# From barrier crossings to hops

A particle in a symmetric double well passes the top of the barrier at a certain rate. How many of these passages take it to a new home? The answer depends on how the particle exchanges energy and momentum with its surroundings, and it can be built up one line at a time.

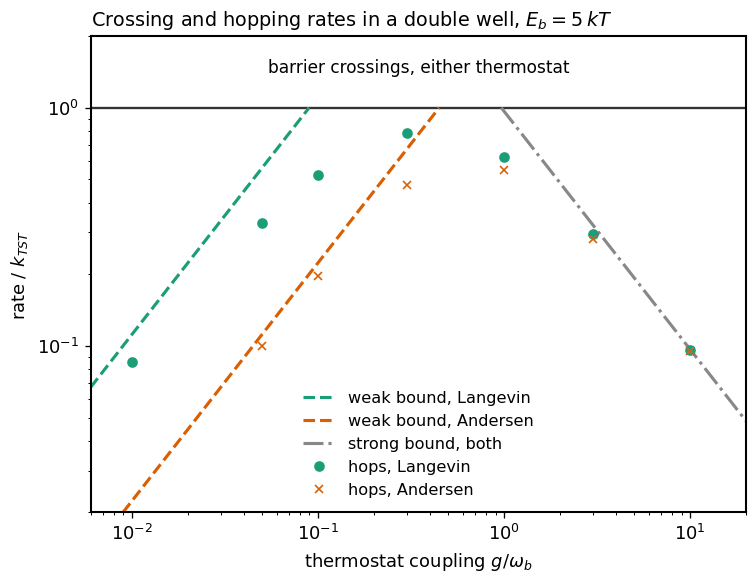

The model is one classical particle in one dimension, with a barrier of height $E_b = 5\,kT$. Its only surroundings are a thermostat of one of two kinds. A Langevin thermostat applies continuous friction and random kicks. An Andersen thermostat leaves the particle alone between collisions, each of which replaces its velocity by a fresh thermal one. The coupling $g$ is the friction constant in the first case and the collision rate in the second, so equal $g$ means equal direct damping of the velocity. It is measured against $\omega_b$, the frequency that characterises the curvature of the barrier top.

**The horizontal line: crossings.** The crossing rate $k_{TST}$ depends on how often the particle is found at the top and how fast it moves there. Both are equilibrium properties, and both thermostats preserve equilibrium at any strength. Hence one flat line serves for all couplings.

A *hop* is a lasting change of well. Every hop needs at least one crossing, so the line is also a ceiling for the hopping rate $k$. The ratio

$$\kappa = \frac{k}{k_{TST}}$$

is called the **transmission coefficient**. Its inverse is the average number of crossings spent per hop.

**The grey line: returns at the top.** Under strong coupling the particle forgets its direction of motion before it has left the barrier region. It wanders over the top, back and forth, before it falls to one side. The grey line is an upper bound on $\kappa$ that falls as $1/g$. It is shared by both thermostats, because in this regime the damping of the velocity is what counts, and that has been made equal.

**The dashed lines: returns from the far well.** Under weak coupling a particle with enough energy to cross glides down the other side, turns at the far wall and comes back with nearly the same energy. To stay, it must lose some. Nothing but the thermostat can take energy away here, so the bound on $\kappa$ is proportional to $g$.

Now there are two lines, one for each thermostat. Consider a particle at barrier energy as it passes the bottom of a well, with kinetic energy $5\,kT$. Friction drains this at the rate $2g \times 5\,kT = 10\,g\,kT$, while the random kicks return $g\,kT$ on average. The net loss is $9\,g\,kT$ per unit time, so a loss of $kT$, enough to make an early return unlikely, takes only about $1/(9g)$ at that speed. An Andersen particle must wait for a collision, on average a time $1/g$. Langevin friction therefore captures the particle sooner, though by less than a factor of nine, since the particle moves more slowly elsewhere on its orbit. The actual factor between the two bounds can be read from the couplings at which the dashed lines meet the ceiling.

**The points: the hopping rate itself.** The three bounds form a roof over each set of points, which were computed numerically from the equations of motion for the probability. Each set follows the slopes at its ends and stays below the flat part in the middle.

The roof even suggests where hopping is fastest. Suppose that the crossings spent per hop simply add up: one that is always needed, a number proportional to $1/g$ for returns from the far well, and a number proportional to $g$ for returns at the top. The sum is smallest at the geometric mean of the two couplings where the sloping bounds meet the ceiling, which is the midpoint between the corners on a logarithmic axis. For Langevin friction the corners lie near 0.09 and 0.97, and

$$\sqrt{0.09 \times 0.97} \approx 0.30 .$$

Look for the highest teal point. For the Andersen thermostat, the same construction puts the maximum in the gap between the two highest crosses.

**Two ends, one rate.** Finally, compare the leftmost teal point with the rightmost. They stand at nearly the same height: in both cases the particle spends roughly ten to twelve crossings per hop. The crossings are differently arranged in time. On the right they come in quick succession near the top. On the left they are separated by excursions through the wells.

The value of $\kappa$ alone cannot tell these situations apart, but its response to the coupling can. Double $g$ at the right end, and the hopping rate is roughly halved. Double it at the left end, and the rate rises. There is a second test: exchange one thermostat for the other at the same $g$. At $g = 10\,\omega_b$ the teal point and the cross coincide almost completely, while at $g = 0.05\,\omega_b$ they lie far apart. Where hopping is limited by the loss of direction, equal damping gives nearly equal rates. Where it is limited by the exchange of energy, the way in which the energy is exchanged becomes part of the rate.